\section*{Coordinate scaling for anisotropic substrates, with a tilted tensor}

I work with steady conduction, $\mathbf q=-\mathbf k\nabla T$, where the conductivity tensor $\mathbf k$ is symmetric, positive definite, uniform and independent of temperature. $T$ is the temperature above that of the heat sink. The top face of the substrate is $z=0$ and $z$ points into the solid. $P$ is a power, and an isothermal contact that feeds $P$ into the solid at temperature $T$ has the resistance $R=T/P$.

\subsection*{Problem 1. Point source in an unbounded medium}

The principal axes of $\mathbf k$ lie along $x,y,z$, with conductivities $k_x,k_y,k_z$. A source of power $P$ sits at the origin, and $T$ vanishes at infinity. I want $T$, and a check that the field carries the power $P$.

\textbf{Solution.} The heat balance is
\begin{equation}
k_x\,\partial_x^2T+k_y\,\partial_y^2T+k_z\,\partial_z^2T=-P\,\delta(x)\,\delta(y)\,\delta(z).
\end{equation}
I set $\xi_i=k_i^{-1/2}x_i$. Each term on the left becomes a plain second derivative, and each delta function gives $\delta(x_i)=k_i^{-1/2}\delta(\xi_i)$. Hence
\begin{equation}
\nabla_\xi^2T=-\frac{P}{\sqrt{k_xk_yk_z}}\,\delta^3(\boldsymbol\xi).
\end{equation}
This is Poisson's equation with a point source, so
\begin{equation}
T=\frac{P}{4\pi\sqrt{k_xk_yk_z}\;s},\qquad
s^2=\frac{x^2}{k_x}+\frac{y^2}{k_y}+\frac{z^2}{k_z}.
\label{eq:point}
\end{equation}

For the check I differentiate and multiply by the tensor:
\begin{equation}
\mathbf q=\frac{P\,\mathbf r}{4\pi\sqrt{k_xk_yk_z}\;s^3}.
\end{equation}
The flux is radial. With $\mathbf n=\mathbf r/r$, the power through a sphere around the source is
\begin{equation}
\frac{P}{4\pi\sqrt{k_xk_yk_z}}\int\frac{d\Omega}{\left(n_x^2/k_x+n_y^2/k_y+n_z^2/k_z\right)^{3/2}}.
\end{equation}
The integrand is the cube of the radius, in direction $\mathbf n$, of the ellipsoid $s=1$. The integral is therefore three times the volume of that ellipsoid, which is $4\pi\sqrt{k_xk_yk_z}$, and the power is $P$.

\subsection*{Problem 2. A transversely isotropic layer}

A layer $0<z<t$ has conductivity $k_r$ along $x$ and $y$, and $k_z$ along $z$. I look for an isotropic layer that has the same temperatures and powers while the lateral coordinates stay as they are.

\textbf{Solution.} I stretch the depth alone, $Z=z\sqrt{k_r/k_z}$. Then
\begin{equation}
k_r(\partial_x^2+\partial_y^2)T+k_z\,\partial_z^2T
=k_r(\partial_x^2+\partial_y^2+\partial_Z^2)T ,
\end{equation}
so $T$ obeys Laplace's equation in $(x,y,Z)$ wherever there is no source. This does not yet fix the equivalent conductivity; the flux does. Through a horizontal face,
\begin{equation}
q_z=-k_z\,\partial_zT=-\sqrt{k_rk_z}\;\partial_ZT .
\end{equation}
Through a vertical strip of width $dy$ and height $dz$ the power is
\begin{equation}
-k_r\,\partial_xT\,dy\,dz=-\sqrt{k_rk_z}\;\partial_xT\,dy\,dZ .
\end{equation}
Both directions give the same conductivity, so the equivalent isotropic layer has
\begin{equation}
k'=\sqrt{k_rk_z},\qquad t'=t\sqrt{k_r/k_z}.
\label{eq:layer}
\end{equation}
Two combinations follow. The resistance of a unit area to uniform vertical flow is $t'/k'=t/k_z$, as it must be. The sheet conductance is $k't'=k_rt$, which does not contain $k_z$.

\subsection*{Problem 3. An isothermal disc on a half-space}

A disc of radius $a$ on the top face is isothermal, the rest of the face is insulated, and the solid fills $z>0$. I suppose that a unit point source on the face warms the face at distance $\rho$ and azimuth $\varphi$ by
\begin{equation}
G_0=\frac{1}{2\pi\rho\,g(\varphi)},\qquad g(\varphi+\pi)=g(\varphi)>0 .
\label{eq:kernel}
\end{equation}
I want the disc resistance, first for general $g$ and then for the medium of Problem 2 with $t\to\infty$.

\textbf{Solution.} I try the flux density
\begin{equation}
\sigma(r)=\frac{P}{2\pi a\sqrt{a^2-r^2}},\qquad r<a ,
\end{equation}
whose integral over the disc is $P$. To get the temperature at some point of the disc, I use polar coordinates $(\rho,\varphi)$ centred on that point. The area element $\rho\,d\rho\,d\varphi$ cancels the $1/\rho$ of the kernel. Since $g$ is the same for opposite directions, I can join $\varphi$ and $\varphi+\pi$ into one full chord through the point.

Let the chord have length $2c$, and let $u$ be the distance along it from its midpoint. Then $a^2-r^2=c^2-u^2$, and
\begin{equation}
\int_{-c}^{c}\frac{du}{\sqrt{c^2-u^2}}=\pi
\end{equation}
for each chord, whatever its length. The temperature is thus the same at all points of the disc, as the contact demands, and
\begin{equation}
R_0=\frac{1}{4\pi a}\int_0^{\pi}\frac{d\varphi}{g(\varphi)} .
\label{eq:disc}
\end{equation}

For an isotropic half-space of conductivity $k'$, a source on the insulated face sends all its heat into one half of space. By mirror symmetry its field is that of a source $2P$ in the unbounded medium, so $g=k'$ and $R_0=1/(4ak')$. The stretch of Problem 2 leaves the disc unchanged, and with \eqref{eq:layer}
\begin{equation}
R_0=\frac{1}{4a\sqrt{k_rk_z}} .
\label{eq:aligned}
\end{equation}
The premises are a half-space, an isothermal disc, and a symmetry axis along the surface normal. The next problem drops the last of these.

\subsection*{Problem 4. Tilting the tensor}

The principal conductivities are now $k_1,k_2,k_3$. Axis 3 lies along $y$, in the surface. Axis 1 points along $(\cos\theta,0,\sin\theta)$ and axis 2 along $(-\sin\theta,0,\cos\theta)$. I want a change of coordinates that removes the tilt but keeps the top face, and then the surface field of a point source on a half-space.

\textbf{Solution.} The components in the substrate frame are
\begin{equation}
\begin{aligned}
k_{xx}&=k_1\cos^2\theta+k_2\sin^2\theta,\\
k_{zz}&=k_1\sin^2\theta+k_2\cos^2\theta,\\
k_{xz}&=(k_1-k_2)\sin\theta\cos\theta,
\end{aligned}
\end{equation}
together with $k_{yy}=k_3$. A rotation keeps the determinant, so $k_{xx}k_{zz}-k_{xz}^2=k_1k_2$.

Rotating to the principal axes would tilt the face. I shear instead:
\begin{equation}
X=x-\frac{k_{xz}}{k_{zz}}\,z,\qquad Y=y,\qquad Z=z .
\end{equation}
Then $\partial_x=\partial_X$ and $\partial_z=\partial_Z-(k_{xz}/k_{zz})\,\partial_X$. The mixed derivative drops out, and the operator $\nabla\cdot\mathbf k\nabla$ becomes
\begin{equation}
\kappa_x\partial_X^2+\kappa_y\partial_Y^2+\kappa_z\partial_Z^2,\qquad
\kappa_x=\frac{k_1k_2}{k_{zz}},\quad \kappa_y=k_3,\quad \kappa_z=k_{zz}.
\label{eq:shear}
\end{equation}
The flux through a horizontal plane becomes
\begin{equation}
q_z=-k_{xz}\,\partial_xT-k_{zz}\,\partial_zT=-k_{zz}\,\partial_ZT ,
\end{equation}
so an insulated face stays insulated in the aligned problem. The shear has unit Jacobian and leaves each point of $z=0$ in place. Powers and contact shapes are therefore unchanged.

Now \eqref{eq:point} applies with the $\kappa_i$, and the mirror argument doubles it. For a source at the origin of the face,
\begin{equation}
T=\frac{P}{2\pi\sqrt{k_3k_{zz}X^2+k_1k_2Y^2+(k_1k_2k_3/k_{zz})\,Z^2}} .
\label{eq:tilted}
\end{equation}
At fixed depth the hottest point has $X=Y=0$, which means $x=(k_{xz}/k_{zz})\,z$. The tilt carries the warm region sideways with depth. On the face itself $X=x$, and \eqref{eq:tilted} has the form \eqref{eq:kernel} with
\begin{equation}
g(\varphi)=\sqrt{k_3k_{zz}\cos^2\varphi+k_1k_2\sin^2\varphi} .
\label{eq:g}
\end{equation}

\subsection*{Problem 5. The disc on a tilted half-space}

I want $R_0$ for the isothermal disc when the tensor is that of Problem 4.

\textbf{Solution.} I put \eqref{eq:g} into \eqref{eq:disc}. With the complete elliptic integral of the first kind, $\mathcal K(m)=\int_0^{\pi/2}(1-m\sin^2\varphi)^{-1/2}d\varphi$,
\begin{equation}
R_0=\frac{\mathcal K(m)}{2\pi a\sqrt{k_3k_{zz}}},\qquad
m=1-\frac{k_1k_2}{k_3k_{zz}} .
\label{eq:final}
\end{equation}
If $\theta=0$, $k_1=k_3=k_r$ and $k_2=k_z$, then $m=0$ and $\mathcal K(0)=\pi/2$, which returns \eqref{eq:aligned}.

Two consequences can be read from \eqref{eq:disc}. First, the tilt enters through $k_{zz}$ alone, and $R_0$ falls as $k_{zz}$ grows. Second, I can define an effective conductivity by $k_{\rm eff}=1/(4aR_0)$. Its inverse is the average of $1/g$ over direction, so $k_{\rm eff}$ lies between $\sqrt{k_1k_2}$ and $\sqrt{k_3k_{zz}}$.

\subsection*{Problem 6. What a finite thickness can change}

The substrate now has thickness $t$, and its back face $z=t$ is held at $T=0$. I want bounds on the disc resistance $R_t$.

\textbf{Solution.} The shear moves the back face along itself, so that face stays isothermal. In the sheared coordinates I place images at depths $2nt$ with signs $(-1)^n$, for all integers $n$. They are symmetric about the top face and antisymmetric about the back face, as the two boundary conditions require. On the top face a unit source gives $G_t=G_0-h$ with
\begin{equation}
h=\frac{1}{\pi\sqrt{\kappa_x\kappa_y\kappa_z}}\sum_{n=1}^{\infty}
\frac{(-1)^{n-1}}{\sqrt{x^2/\kappa_x+y^2/\kappa_y+4n^2t^2/\kappa_z}} .
\end{equation}
The terms alternate and shrink, so $h>0$. The derivative of $h$ with respect to distance from the source is again an alternating series with shrinking terms, now starting with a negative one. Thus $h$ is largest at the source. There $\sum(-1)^{n-1}/n=\ln2$ gives
\begin{equation}
h_0=\frac{\ln 2}{2\pi t\sqrt{\kappa_x\kappa_y}} .
\label{eq:h0}
\end{equation}

Let $\sigma_0$ and $\sigma_t$ be the disc flux densities per unit power for the half-space and for the layer. By the maximum principle the disc is the hottest part of the layer, so $\sigma_t\ge0$. I evaluate the double integral of $\sigma_t\,G_t\,\sigma_0$ over the disc in both orders. Integrating over $\sigma_t$ first gives $R_t$. Integrating $G_0$ over $\sigma_0$ first gives $R_0$ less an average of $h$ with non-negative weights. Therefore
\begin{equation}
R_0-h_0\le R_t<R_0 .
\label{eq:bounds}
\end{equation}
For the layer of Problem 2, $h_0=\ln2/(2\pi k_rt)$. It depends on the sheet conductance $k't'=k_rt$ found there.

\subsection*{Problem 7. A model $\beta$-Ga$_2$O$_3$ substrate}

I represent a $\beta$-Ga$_2$O$_3$ substrate by a model with the tensor of Problem 4. Its principal conductivities are assumed: $k_1=10$, $k_2=15$ and $k_3=25$ W/(m K). The tilt $\theta=30^\circ$ is assumed as well. An isothermal disc of radius $a=5$ \textmu m feeds $P=0.01$ W into the top face. The thickness is $t=300$ \textmu m and the back face is the heat sink. I want the temperature of the disc and the effect of the tilt.

\textbf{Solution.} The tensor components that I need are $k_{zz}=13.8$ W/(m K) and $k_{xz}=-2.17$ W/(m K). They give $m=0.564$, and \eqref{eq:final} yields
\begin{equation}
R_0=3283\ \mathrm{K/W},\qquad
k_{\rm eff}=15.2\ \mathrm{W/(m\,K)} .
\end{equation}
The effective conductivity lies between $\sqrt{k_1k_2}=12.2$ and $\sqrt{k_3k_{zz}}=18.5$ W/(m K), as Problem 5 demands.

For the thickness I use \eqref{eq:h0} and find $h_0=22.3$ K/W, which is 0.68 percent of $R_0$. By \eqref{eq:bounds} the disc temperature above the sink lies between 32.61 K and 32.83 K.

To isolate the tilt, I keep the half-space and turn the tensor about $y$. With axis 2 along the normal, $k_{zz}=k_2$ and $R_0=3205$ K/W. With axis 1 along the normal, $k_{zz}=k_1$ and $R_0=3578$ K/W. The tilted value lies between them, because $k_{zz}$ lies between $k_1$ and $k_2$.

How does the disc resistance change between these two aligned positions? The figure shows $R_0$ of the half-space against $\theta$, from axis 2 along the normal at the left to axis 1 along the normal at the right, with $k_1=10$, $k_2=15$ and $k_3=25$ W/(m K) and $a=5$ \textmu m held fixed. The resistance rises steadily, by 12 percent in all, and the curve is flat at both ends, so a small misalignment from either position hardly matters.

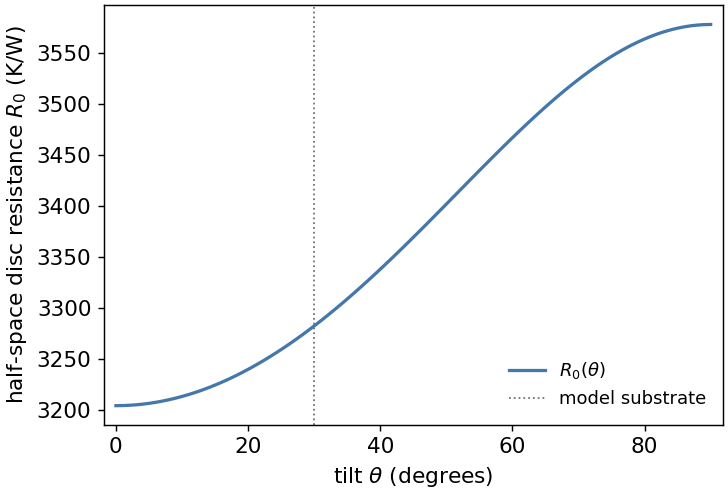

The tilt also shifts the field sideways. For a point source on the half-space, the hottest point at depth $z$ sits at $x=(k_{xz}/k_{zz})\,z$, with $k_{xz}/k_{zz}=-0.157$. The negative sign means a shift towards $-x$. That is the side to which axis 2, the better conductor of the two tilted axes, descends. These values belong to the model with its assumed tensor; the formulas hold for any tensor that meets the premises of Problem 4.